Projected position and non-commuting coordinates, with a model thin film as the worked case

The coordinates x and y of an electron commute. Once the electron is confined to one block of bands, its projected coordinates obey [X, Y] = iΩ, where Ω is a matrix with the dimension of an area. This guide derives Ω for a general block, for the conduction doublet of the Kane model and for the conduction doublet of a thin film. At each "Predict", cover the lines below it and write down your own next step.

1. Premises and conventions

Expand the state in fixed zone-centre functions u_n, which have the lattice period:

Ψ(r) = Σ_n ∫ dk f_n(k) exp(ik·r) u_n(r).

The amplitudes f_n form a column f(k), which vanishes at the edge of the k region. The Hamiltonian acts on f as a Hermitian matrix H(k). In a film, r and k lie in the plane, and u_n also depends on the depth z. The symbol ∂_j means ∂/∂k_j, with j = x, y and, in a bulk crystal, z.

Predict: how does multiplication of Ψ by x act on f?

Use x exp(ik·r) = −i ∂_x exp(ik·r) and integrate by parts. The edge term vanishes and the sign changes, so f becomes i∂_x f. The functions u_n do not depend on k and add nothing. Hence

r = i∇_k, times the unit matrix in the band index.

2. Rotating to separate blocks

Divide the bands into a kept block and a remote block. Let U(k) = exp S(k), with S† = −S, be a smooth unitary matrix for which U†HU has no elements between the blocks. Write f = Ug. An operator O on f becomes U†OU on g.

Predict: does the position operator keep its form i∇_k?

It does not, because the derivative also acts on U:

U†(i∂_j)(Ug) = i∂_j g + iU†(∂_jU) g.

Let Π be the constant projector onto the kept block. The projected coordinates are

X_j = i∂_j + A_j, with A_j = Π iU†(∂_jU) Π.

In terms of S this is A = Π i exp(−S)[∇_k exp(S)] Π. Differentiating U†U = 1 gives (∂_jU†)U = −U†∂_jU, so A_j is Hermitian.

3. The commutator

Write X = X_x and Y = X_y, and let both act on a kept column g.

Predict: which of the four commutators in [i∂_x + A_x, i∂_y + A_y] survive?

The two derivatives commute. The mixed terms follow from the product rule, [i∂_x, A_y] = i(∂_xA_y) and [A_x, i∂_y] = −i(∂_yA_x). The last term is [A_x, A_y]. Together,

[X, Y] = iΩ, Ω = ∂_xA_y − ∂_yA_x − i[A_x, A_y].

Where does this come from, if the full coordinates commute? Put B_j = iU†(∂_jU) before projection, and let Π′ = 1 − Π. The kept part of the full commutator is zero, and it contains paths that stay in the block and paths that leave it and return:

0 = [X, Y] + ΠB_xΠ′B_yΠ − ΠB_yΠ′B_xΠ.

So the commutator of the projected coordinates is minus the contribution of the discarded excursions into the remote block.

Predict: what happens to Ω if the kept basis is rotated by a further unitary matrix W(k)?

Both coordinates become W†X_jW, and so their commutator becomes W†(iΩ)W. The matrix Ω turns into W†ΩW. Its eigenvalues at each k do not depend on the choice of W.

4. Small k by quasi-degenerate partitioning

Let H = H₀ + H₁. The constant H₀ has one degenerate kept level and remote levels b, which lie at distances D_b = E_kept − E_b ≠ 0. The term H₁ is linear in k and couples the kept block to the remote one. Its kept–remote part is T = Σ_l k_lT_l. Let Π_b project onto level b, and take S without elements inside either block.

To first order in k, exp(−S)H exp(S) = H₀ + H₁ + [H₀, S]. The coupling vanishes if H₁ + [H₀, S] = 0, which gives

S_kept,remote = −Σ_b TΠ_b/D_b, S_remote,kept = Σ_b Π_bT†/D_b.

Next expand the connection to second order in S:

exp(−S) ∂_j exp(S) = ∂_jS + ½(S∂_jS + (∂_jS)S) − S∂_jS + … = ∂_jS − ½[S, ∂_jS] + …

Predict: which term gives the leading part of A?

The term ∂_jS joins different blocks and is removed by Π. The commutator has a part inside the kept block, so A_j = −(i/2)Π[S, ∂_jS]Π to first order in k. Inserting S,

A_j = (i/2) Σ_l k_l Σ_b (T_lΠ_bT_j† − T_jΠ_bT_l†)/D_b².

Corrections to A are of order k² or higher, so they do not change Ω at k = 0.

5. Kane electrons

The kept block is an s-like conduction doublet. The remote block consists of three real p-like functions |x⟩, |y⟩, |z⟩, each with two spins. Spin–orbit coupling splits it into J = 3/2 at distance E₀ and J = 1/2 at distance E₀ + Δ, with E₀ and Δ positive. The coupling is T_l = P₀⟨l|, times the unit matrix in spin, with P₀ real.

We need ⟨l|Π_b|j⟩, which is a matrix in spin. With L the orbital angular momentum in units of ħ, L·σ equals 1 for J = 3/2 and −2 for J = 1/2. Therefore Π_1/2 = (1 − L·σ)/3. With (L_m)_lj = −iε_mlj this becomes

⟨l|Π_1/2|j⟩ = (δ_lj + iε_ljmσ_m)/3, summed over m.

Predict: what is the part of Π_3/2 that is antisymmetric in l and j?

Since Π_3/2 = 1 − Π_1/2, it is the negative of the part in Π_1/2. The differences required in section 4 are therefore +(2i/3)P₀²ε_ljmσ_m for J = 1/2 and −(2i/3)P₀²ε_ljmσ_m for J = 3/2. With ε_ljm k_lσ_m = (σ×k)_j, the sum is

A = λ σ×k, λ = (P₀²/3)[1/E₀² − 1/(E₀ + Δ)²].

In components, A_x = λ(σ_yk_z − σ_zk_y) and A_y = λ(σ_zk_x − σ_xk_z). Each of the two derivatives in Ω contributes λσ_z. The product term [A_x, A_y] is quadratic in k and vanishes at k = 0. Hence

[X, Y] = 2iλσ_z at k = 0.

If Δ = 0, the two remote contributions cancel and λ = 0.

6. A film with a hybridisation gap

Take a model film whose top and bottom surfaces each carry a two-component Dirac state. The matrices τ act on the surface index and σ on spin. The two surfaces have opposite helicity and are coupled by tunnelling:

H = (E_g/2)τ_x + ħv τ_z(k_yσ_x − k_xσ_y), with E_g > 0 and v > 0.

This has the form required in section 4, with τ_x = +1 as the kept doublet and τ_x = −1 as the remote one. Here, however, S can be found at every k.

For k ≠ 0 define Γ = τ_z(k_yσ_x − k_xσ_y)/k. Then Γ² = τ_x² = 1, and Γ anticommutes with τ_x. Put

E = √(E_g²/4 + ħ²v²k²), cos θ = E_g/(2E), sin θ = ħvk/E,

so that H = E(τ_x cos θ + Γ sin θ).

Predict: which matrix turns this combination into τ_x alone?

Try S = −(θ/2)τ_xΓ. Since (τ_xΓ)² = −1,

U = exp S = cos(θ/2) − τ_xΓ sin(θ/2).

The matrix τ_xΓ anticommutes with H, so U†HU = HU² = E(τ_x cos θ + Γ sin θ)(cos θ − τ_xΓ sin θ). Multiplying out, with Γτ_xΓ = −τ_x, the terms in Γ cancel and Eτ_x remains. The kept doublet has energy +E.

Now form U†∂_jU. The derivative of θ yields −½(∂_jθ)τ_xΓ, which joins the two blocks. The derivative of Γ yields one term proportional to τ_x∂_jΓ, which also joins them, and the term sin²(θ/2)Γ∂_jΓ, which stays inside. Hence

A_j = i sin²(θ/2) ΠΓ(∂_jΓ)Π.

With φ the polar angle of k, Γ = τ_z(σ_x sin φ − σ_y cos φ). The Pauli products give Γ∂_jΓ = iσ_z∂_jφ. Since ∇_kφ = (−k_y, k_x)/k²,

A = −sin²(θ/2) σ_z (−k_y, k_x)/k².

Using sin²(θ/2) = ħ²v²k²/[2E(E + E_g/2)], the factor k² cancels and A is smooth at k = 0. There it has the Kane form λσ_z(−k_y, k_x), now with λ = −(ħv/E_g)².

Predict: does [A_x, A_y] contribute to Ω here?

It does not, since both components are proportional to σ_z. For a field f(k)(−k_y, k_x)/k² the curl is (1/k) df/dk, because the divergence of k/k² vanishes away from the origin. With f = −½(1 − cos θ)σ_z,

Ω = (σ_z/2k) d(cos θ)/dk = −σ_z · 2(ħv)²E_g/(E_g² + 4ħ²v²k²)^(3/2).

By continuity this also holds at k = 0, where |Ω| = 2(ħv/E_g)². Here |Ω| means the magnitude of either eigenvalue. The two members of the doublet have opposite signs of Ω.

7. What the commutator does to motion

Apply a uniform force F along y. As a further premise, keep the part of the potential energy −Fy inside the doublet. The Hamiltonian is then E(k) − FY, and the Heisenberg equation gives dX/dt = [X, E − FY]/(iħ).

Predict: what are the two contributions?

The first commutator is i∂_xE, the second is −iFΩ. Thus

dX/dt = (1/ħ)∂_xE − FΩ/ħ.

At k = 0 the first term vanishes. The second is a velocity at right angles to the force, +F|Ω|/ħ for σ_z = +1 and −F|Ω|/ħ for σ_z = −1.

8. Numerical illustration

For the model film take an assumed Dirac velocity v = 5 × 10⁵ m/s and an assumed hybridisation gap E_g = 0.1 eV. Then ħv = 0.329 eV nm, and at k = 0

|Ω| = 2(ħv/E_g)² = 21.7 nm².

Compare this with the in-plane unit cell of Bi₂Se₃. The compiled lattice constant is a = 4.143 Å (listed by Luo, 2012), and the hexagonal cell has the area (√3/2)a² = 0.149 nm². The model's |Ω| equals 146 such cells.

Predict: at what k has |Ω| fallen to half this value?

Set (1 + 4ħ²v²k²/E_g²)^(3/2) = 2. This gives k = (E_g/2ħv)√(2^(2/3) − 1) = 0.116 nm⁻¹.

A smaller gap gives a larger |Ω| at k = 0 than a wider one, but a smaller |Ω| at large k, so the curves cross. They show |Ω| against k on a logarithmic scale for E_g = 0.05, 0.1 and 0.2 eV, with v held at 5 × 10⁵ m/s. The vertical line marks the k just found, where the curve for 0.1 eV has fallen to half its value at k = 0.

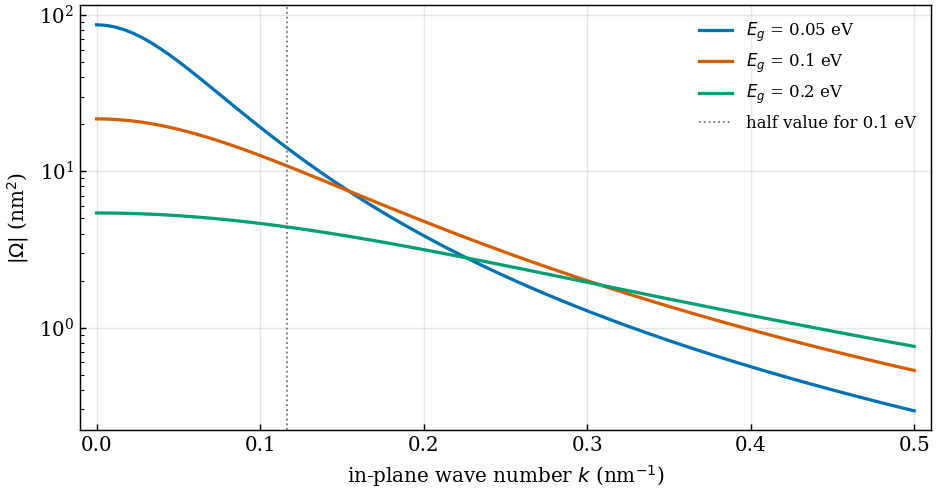

Finally, let an in-plane electric field of magnitude 10⁵ V/m act on the electron, so that F is the elementary charge times this field. At k = 0 the two members of the doublet move sideways in opposite directions, each at F|Ω|/ħ = 3290 m/s.